Electrical asymmetry in a nitrogen cell: the bias and the sheath ratio must agree

Premises and conventions

A model nitrogen cell has a powered electrode of area A_p and a grounded electrode of area A_g. A blocking capacitor lets the powered electrode acquire a DC bias η. Its potential relative to ground is φ(t) + η, where φ has zero mean and

φ(t) = (V₀/2)[cos(ωt + θ) + cos 2ωt].

Here V₀ = 200 V. Let V_p ≥ 0 and V_g ≥ 0 be the potential drops from the plasma to the powered and grounded electrodes. With the voltage across the bulk plasma set to zero,

φ(t) + η = V_g − V_p.   (1)

Each sheath contains singly charged ions of effective uniform density n, constant over the RF period, and no electrons. For a sheath of width s, integrating Poisson's equation gives the drop ens²/(2ε₀). The sheath charge is Q = ensA, so

V = Q²/(2eε₀nA²).   (2)

The two charges have a constant sum Q_t, and each sheath collapses fully at least once per period, with zero drop at collapse. Each charge therefore reaches the same maximum Q_t. The ratio of the maximum drops follows from (2):

ε = V_g,max/V_p,max = (A_p/A_g)² n_p/n_g = ε_g n_p/n_g.   (3)

The geometric factor is ε_g = (A_p/A_g)² = 0.5.

The density ratio depends on the bias. Averaging (1) over a period gives η = ⟨V_g⟩ − ⟨V_p⟩. Let equal ion fluxes enter the two sheaths, and let the ion speed rise with the mean drop by the same law in both. Faster ions at equal flux have a lower density, so n_p/n_g equals 1 at η = 0 and rises with η. The model uses the linear form

n_p/n_g = 1 + κη/V₀,   (4)

with an assumed coefficient κ = 0.5.

Wrong attempt: the result of this section is false

Take θ = 0. With c = cos ωt, the bracket in φ is 2c² + c − 1. Its stationary point c = −1/4 gives −9/8, and its end points c = 1 and c = −1 give 2 and 0. Hence φ_max = V₀ and φ_min = −9V₀/16.

By (1), φ is greatest when the powered sheath is collapsed and least when the grounded sheath is collapsed. Thus V_g,max = φ_max + η and V_p,max = −(φ_min + η). Setting their ratio equal to ε gives

η = −(φ_max + εφ_min)/(1 + ε).   (5)

"The two sheaths obey the same charge-voltage law, so ε = 1, whatever the bias."   (W)

Equation (5) then gives η = −7V₀/32 = -43.8 V. This is the wrong answer.

The symptom

Put the answer back into the sheaths. Both maximum drops come out as 25V₀/32, so their ratio is 1. Equations (3) and (4), evaluated at the same bias, require the ratio

ε_g(1 + κη/V₀) = 0.445.

The value of ε that produced the bias is not the value that the bias produces. The attempt contradicts its own premises.

The faulty line

The faulty line is (W). A common charge-voltage law does not make the coefficients in (2) equal, because they contain nA². Setting ε = 1 discards the area ratio, and holding it there discards the response of the densities to η. The extrema and equation (5) are correct, but (5) is not yet a solution, since ε on its right-hand side depends on η.

Mended derivation

Write y = η/V₀, M = φ_max/V₀ and m = φ_min/V₀. Equations (3) and (4), combined with the two maximum drops, give

(M + y)/(−m − y) = ε_g(1 + κy).   (6)

Both maximum drops must be positive, so −M < y < −m. Clearing the denominator gives

f(y) = y + M + ε_g(1 + κy)(y + m) = 0,

or ay² + by + d = 0, with

a = ε_gκ,
b = 1 + ε_g + ε_gκm,
d = M + ε_g m.

The correct root can be identified without trial. At the lower limit, f(−M) = −ε_g(1 − κM)(M − m), which is negative because κM < 1 here. At the upper limit, f(−m) = M − m, which is positive. Since a > 0, the parabola opens upward, so the allowed interval contains one root, the larger of the two:

η = V₀[−b + √(b² − 4ad)]/(2a).   (7)

For θ = 0, M = 1 and m = −9/16. Equation (7) gives

η = -118.7 V,
ε = ε_g(1 + κη/V₀) = 0.352.

As a check, the maximum drops are V_g,max = 81.3 V and V_p,max = 231.2 V. Their ratio is 0.352, the same ε.

The steepening curve of the ratio from the maximum drops crosses the nearly flat line required by (3) and (4) at the consistent bias, η = -118.7 V. Both ratios are plotted against a trial bias η for θ = 0, with V₀ = 200 V, ε_g = 0.5 and κ = 0.5 held fixed. The first curve reaches the wrong value ε = 1 at η = -43.8 V, where the required ratio is only 0.445.

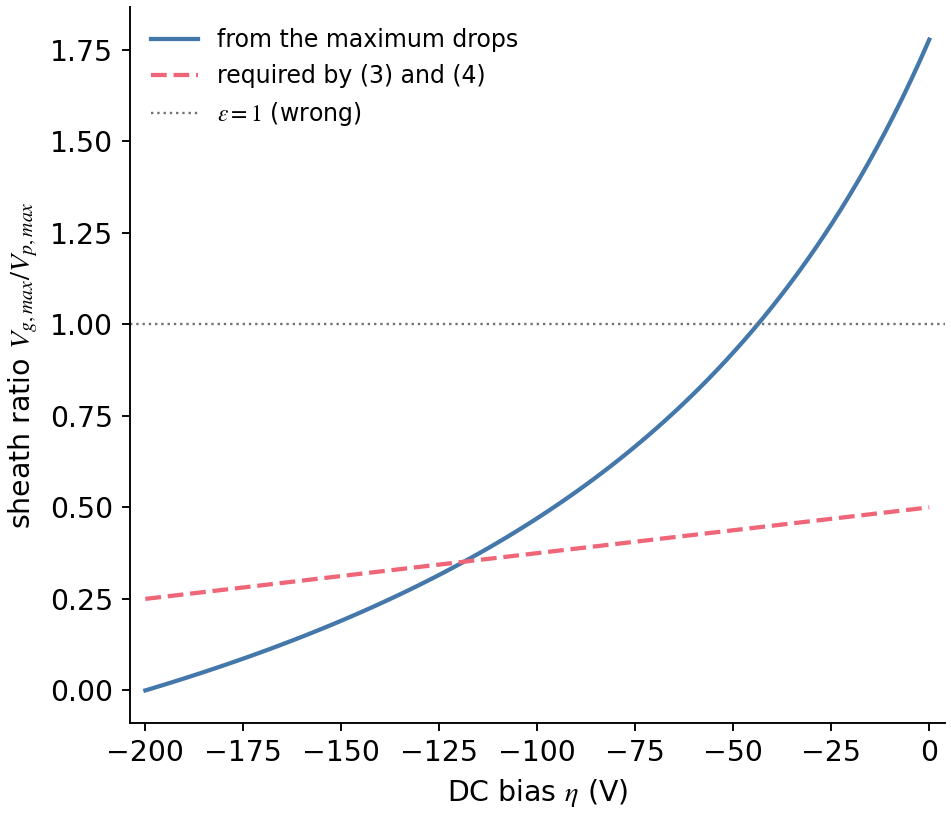

Size of the error

The wrong bias lies 75.0 V above the mended one, and its magnitude is 36.9 percent of the mended magnitude. An intermediate calculation separates the two omissions. With ε fixed at ε_g, equation (5) gives -95.8 V. Restoring the geometry therefore moves the bias by -52.1 V, and restoring the density response moves it by a further -22.9 V.

The density response enlarges the bias in either direction. Let y₀ be the nonzero solution with ε fixed at ε_g. Substitution gives f(y₀) = ε_gκy₀(y₀ + m), where y₀ + m < 0. If y₀ is negative, f(y₀) is positive and the root of f lies below y₀. If y₀ is positive, f(y₀) is negative and the root lies above y₀.

At θ = π/2 the slip changes even the sign of the bias. With s = sin ωt, the bracket in φ is 1 − s − 2s². Its maximum is 9/8, at s = −1/4, and its minimum is −2, at s = 1. Hence M = 9/16 and m = −1. The results for the two phases are:

θ = 0
  ε held at 1 (wrong): η = -43.8 V
  ε held at ε_g: η = -95.8 V
  ε consistent with η: η = -118.7 V

θ = π/2
  ε held at 1 (wrong): η = 43.8 V
  ε held at ε_g: η = -8.3 V
  ε consistent with η: η = -10.1 V

The slip predicts a positive bias at θ = π/2, whereas the consistent model gives a negative one. The sign follows from f(0) = M + ε_g m: when this quantity is positive, the root lies below zero. Here it equals 9/16 − ε_g = 0.0625. These values belong to the model cell with the assumed κ.